\section*{Photon transfer with two or three electrons per absorbed photon}

\subsection*{Question}

A silicon photodiode array at 300~K is illuminated at the vacuum wavelength 121.6~nm. Consider repeated exposures of one pixel, with these premises.

\begin{itemize}
\item The number $N$ of photons absorbed in one exposure is Poisson distributed with mean $\mu$.
\item Each absorbed photon frees two electrons with probability $1-p$ or three electrons with probability $p$. Its yield $k$ is independent of $N$ and of the yields of the other photons.
\item Every freed electron is collected, until part (f) changes this premise. The collected number is $S$.
\item The output is $D=D_0+KS$ in digital numbers (DN), where $K$ is the gain in DN per electron. The dark output $D_0$ has mean $B$ and variance $V_0$ and is independent of $S$.
\item The exposure time is fixed, and $\mu$ is varied through the light intensity. Thus $B$ and $V_0$ stay constant.
\end{itemize}

The assumed model parameters are $p=0.75$, $\mu=400$, $K=0.5$~DN per electron, $B=100$~DN and $V_0=9$~DN$^2$. Numbers computed from them are results of the model.

\begin{enumerate}
\item[(a)] Show that energy conservation admits three electrons per photon at 121.6~nm, but no more than one at 600~nm. (3 marks)
\item[(b)] Find the mean yield $m$ and the factor $F$ defined by $\mathrm{Var}(k)=Fm$. (3 marks)
\item[(c)] Find the distribution, mean and variance of $S$ by counting the two kinds of photon separately. (5 marks)
\item[(d)] Derive the variance-to-mean ratio for a general yield distribution and compare it with (c). (4 marks)
\item[(e)] Find the photon transfer slopes at both wavelengths. State what their ratio measures, and what follows if the short-wave slope is taken for $K$. (6 marks)
\item[(f)] Let each freed electron be collected independently with probability $\eta$. Find the new ratio of slopes. (4 marks)
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Energy balance.}
The photon is taken as the sole source of energy, and each free electron--hole pair as storing at least the band gap $E_g$. Creating $k$ pairs then requires
\begin{equation}
k E_g \le \frac{hc}{\lambda}.
\label{eq:energy}
\end{equation}
The compiled gap of silicon at 300~K is $E_g=1.12$~eV (Wing 2021). At 121.6~nm the photon energy is 10.2~eV, while three pairs require 3.36~eV. Both yields of the model therefore satisfy \eqref{eq:energy}.

At 600~nm the photon energy is 2.07~eV. This exceeds $E_g$ but lies below $2E_g=2.24$~eV. A photon absorbed by pair creation at this wavelength therefore frees one electron, with no spread in the yield. Energy conservation admits the values two and three at the short wavelength; their probabilities remain an assumption of the model.

\paragraph{(b) Yield of one photon.}
The first two moments of the yield are
\begin{equation}
\langle k\rangle = 2(1-p)+3p = 2+p,
\qquad
\langle k^2\rangle = 4(1-p)+9p = 4+5p .
\label{eq:moments}
\end{equation}
Subtracting the squared mean gives the variance,
\begin{equation}
\mathrm{Var}(k)=4+5p-(2+p)^2=p(1-p).
\end{equation}
Hence
\begin{equation}
m=2+p,\qquad F=\frac{p(1-p)}{2+p}.
\label{eq:mF}
\end{equation}
With the assumed $p$, these are $m=2.75$ and $F=0.0682$. The factor $F$ vanishes at $p=0$ and at $p=1$, where every photon gives the same number of electrons.

\paragraph{(c) Counting the two kinds of photon.}
Let $N_2$ and $N_3$ be the numbers of photons that free two and three electrons. Given $N=i+j$, the split into $i$ and $j$ is binomial. The joint probability is therefore
\begin{equation}
\begin{aligned}
P(N_2=i,N_3=j)
&=e^{-\mu}\frac{\mu^{i+j}}{(i+j)!}\,
\frac{(i+j)!}{i!\,j!}\,(1-p)^i p^j\\
&=\left[e^{-\mu(1-p)}\frac{(\mu(1-p))^i}{i!}\right]
\left[e^{-\mu p}\frac{(\mu p)^j}{j!}\right].
\end{aligned}
\label{eq:thinning}
\end{equation}
The product form shows that $N_2$ and $N_3$ are independent Poisson variables with means $\mu(1-p)$ and $\mu p$. The collected charge is $S=2N_2+3N_3$, so its distribution is
\begin{equation}
P(S=s)=e^{-\mu}\sum_{\substack{i,j\ge 0\\ 2i+3j=s}}
\frac{(\mu(1-p))^i(\mu p)^j}{i!\,j!}.
\label{eq:distribution}
\end{equation}
For example, six electrons come either from three photons of the first kind or from two of the second:
\begin{equation}
P(S=6)=e^{-\mu}\left[\frac{(\mu(1-p))^3}{6}+\frac{(\mu p)^2}{2}\right].
\end{equation}

A Poisson variable has equal mean and variance. Multiplying it by 2 or 3 multiplies its variance by 4 or 9. Independence lets the two variances add, so
\begin{equation}
\begin{aligned}
\langle S\rangle &=2\mu(1-p)+3\mu p=\mu(2+p),\\
\mathrm{Var}(S)&=4\mu(1-p)+9\mu p=\mu(4+5p).
\end{aligned}
\label{eq:S}
\end{equation}
The mean is 1100 electrons and the variance is 3100 electrons squared. Their ratio does not depend on $\mu$:
\begin{equation}
r\equiv\frac{\mathrm{Var}(S)}{\langle S\rangle}=\frac{4+5p}{2+p}=2.818.
\label{eq:rmodel}
\end{equation}

\paragraph{(d) General yield distribution.}
Now let the yields be independent and identically distributed, independent of $N$, with mean $m>0$ and finite variance $Fm$. For fixed $N$, the charge has mean $Nm$ and variance $NFm$. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:
\begin{equation}
\mathrm{Var}(S)=\langle N\rangle Fm+m^2\,\mathrm{Var}(N)
=\mu m(F+m),
\label{eq:total}
\end{equation}
where the last step uses $\mathrm{Var}(N)=\langle N\rangle=\mu$. Since $\langle S\rangle=\mu m$,
\begin{equation}
\frac{\mathrm{Var}(S)}{\langle S\rangle}=m+F .
\label{eq:general}
\end{equation}
The term $m$ comes from the random number of photons, each of which delivers its electrons as a group. The term $F$ comes from the random size of the groups.

Inserting \eqref{eq:mF} recovers the result of direct counting:
\begin{equation}
m+F=\frac{(2+p)^2+p(1-p)}{2+p}=\frac{4+5p}{2+p}.
\end{equation}
Numerically, $2.75+0.0682=2.818$, in agreement with \eqref{eq:rmodel}.

\paragraph{(e) Photon transfer slopes.}
Let $M$ and $V$ be the mean and variance of the output $D$. Independence of $D_0$ and $S$ gives
\begin{equation}
M=B+K\mu m,\qquad V=V_0+K^2\mu m(m+F).
\end{equation}
Eliminating $\mu$ yields a straight line,
\begin{equation}
V=V_0+K(m+F)(M-B).
\label{eq:line}
\end{equation}
The short-wave slope is therefore $K(m+F)=1.41$~DN. At the assumed exposure, $M=650$~DN and $V=784$~DN$^2$. Subtracting the dark values before division gives the same slope.

At 600~nm, part (a) gives $m=1$ and $F=0$. The slope is then $K=0.5$~DN. With the same gain at both wavelengths,
\begin{equation}
\frac{\text{slope at the short wavelength}}{\text{slope at the visible wavelength}}=m+F .
\label{eq:comparison}
\end{equation}
Taking the short-wave slope for the gain thus overstates $K$ by the factor $m+F$. If the gain is instead quoted in electrons per DN, its value is understated by the same factor.

How does the yield of two or three electrons change the photon transfer line of a pixel whose gain stays the same? The plot shows $V$ against $M$ at 121.6 nm and 600 nm as the light intensity varies, with $p=0.75$, $K=0.5$ DN per electron, $B=100$ DN and $V_0=9$ DN$^2$ held fixed. Both lines start from the same dark point $(B,V_0)$, but the short-wave line rises 2.82 times as steeply.

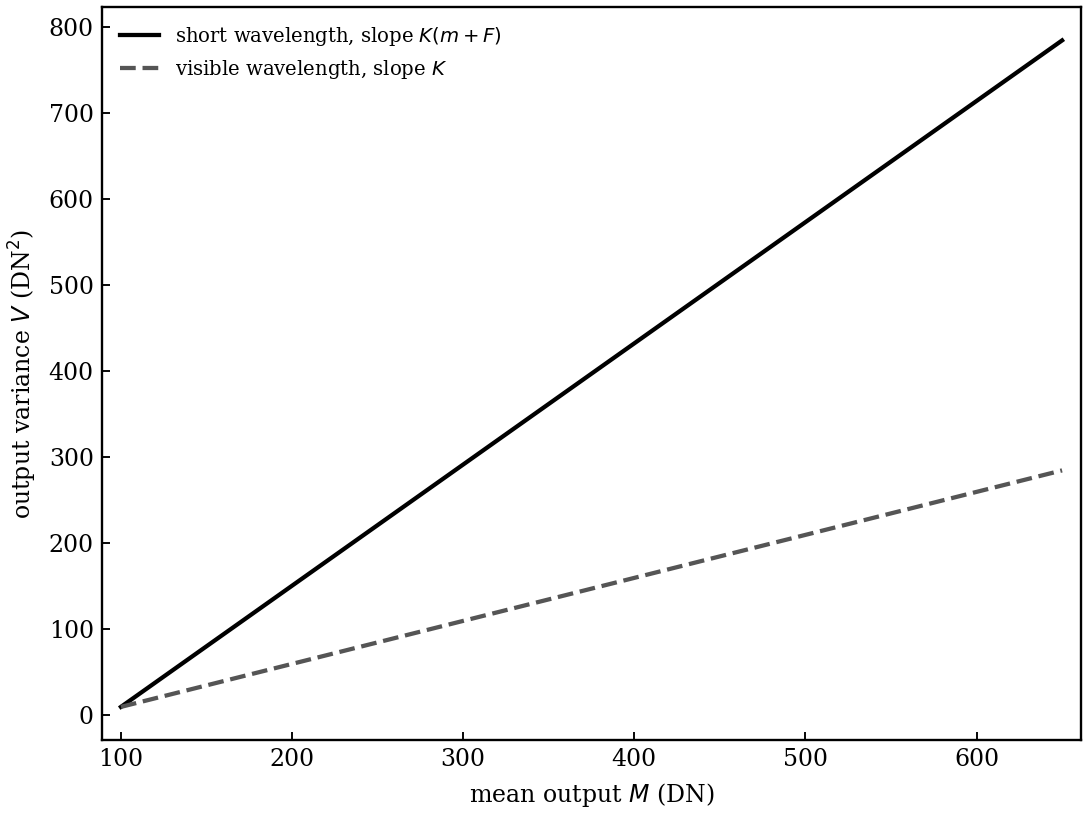

The error carries over to the charge. Dividing the dark-corrected signal by the short-wave slope gives
\begin{equation}
\frac{M-B}{K(m+F)}=\mu\,\frac{m}{m+F}=390,
\label{eq:apparent}
\end{equation}
whereas the mean charge is 1100 electrons and the mean photon number is 400. The apparent charge equals the photon number when $F=0$ and lies below it when $F>0$.

\emph{What the ratio determines.} If the yields are known to be two and three, \eqref{eq:rmodel} can be inverted:
\begin{equation}
p=\frac{2r-4}{5-r},\qquad 2\le r\le 3 .
\label{eq:inverse}
\end{equation}
As an exercise, take made-up slopes of 1.45~DN at the short wavelength and 0.52~DN at the visible wavelength. They give $r=2.79$, $p=0.713$ and $m=2.71$.

Without knowledge of the possible yields, $r$ does not determine $m$ and $F$ separately. A second model shows this. Let a photon free one electron with probability $1-s$ or three with probability $s$. Its ratio is
\begin{equation}
\frac{\langle k^2\rangle}{\langle k\rangle}=\frac{1+8s}{1+2s}=r
\quad\Longrightarrow\quad
s=\frac{r-1}{8-2r}.
\end{equation}
For the value of $r$ in \eqref{eq:rmodel}, this gives $s=0.769$, $m=2.54$ and $F=0.280$. The sum $m+F$ is the same as before, although both terms differ. An independent measurement of the mean number of electrons per absorbed photon supplies $m$, and subtraction then supplies $F$.

\paragraph{(f) Incomplete collection.}
Let $k'$ be the number of electrons collected from one photon. Each freed electron survives with probability $\eta>0$, and each ordered pair of distinct electrons survives with probability $\eta^2$. Therefore
\begin{equation}
\langle k'\rangle=\eta m,\qquad
\langle k'(k'-1)\rangle=\eta^2\langle k(k-1)\rangle .
\end{equation}
From (d), $\langle k^2\rangle=m(m+F)$, so $\langle k(k-1)\rangle=m(m+F-1)$. The new variance-to-mean ratio is
\begin{equation}
r_\eta=\frac{\langle k'^2\rangle}{\langle k'\rangle}
=1+\frac{\langle k'(k'-1)\rangle}{\langle k'\rangle}
=1+\eta(m+F-1).
\label{eq:loss}
\end{equation}
At the visible wavelength, $k'$ is zero or one. Then $k'^2=k'$, and the slope remains $K$ for any nonzero collection probability. The ratio of slopes is therefore $r_\eta$. For an assumed $\eta=0.8$, it is 2.45, compared with 2.82 for complete collection.

The comparison with visible light measures $m+F$ under the premise of complete collection. With independent losses it measures \eqref{eq:loss}, which is smaller than $m+F$ whenever $m+F>1$ and $\eta<1$. If $\eta$ is known, the sum is recovered from
\begin{equation}
m+F=1+\frac{r_\eta-1}{\eta}.
\end{equation}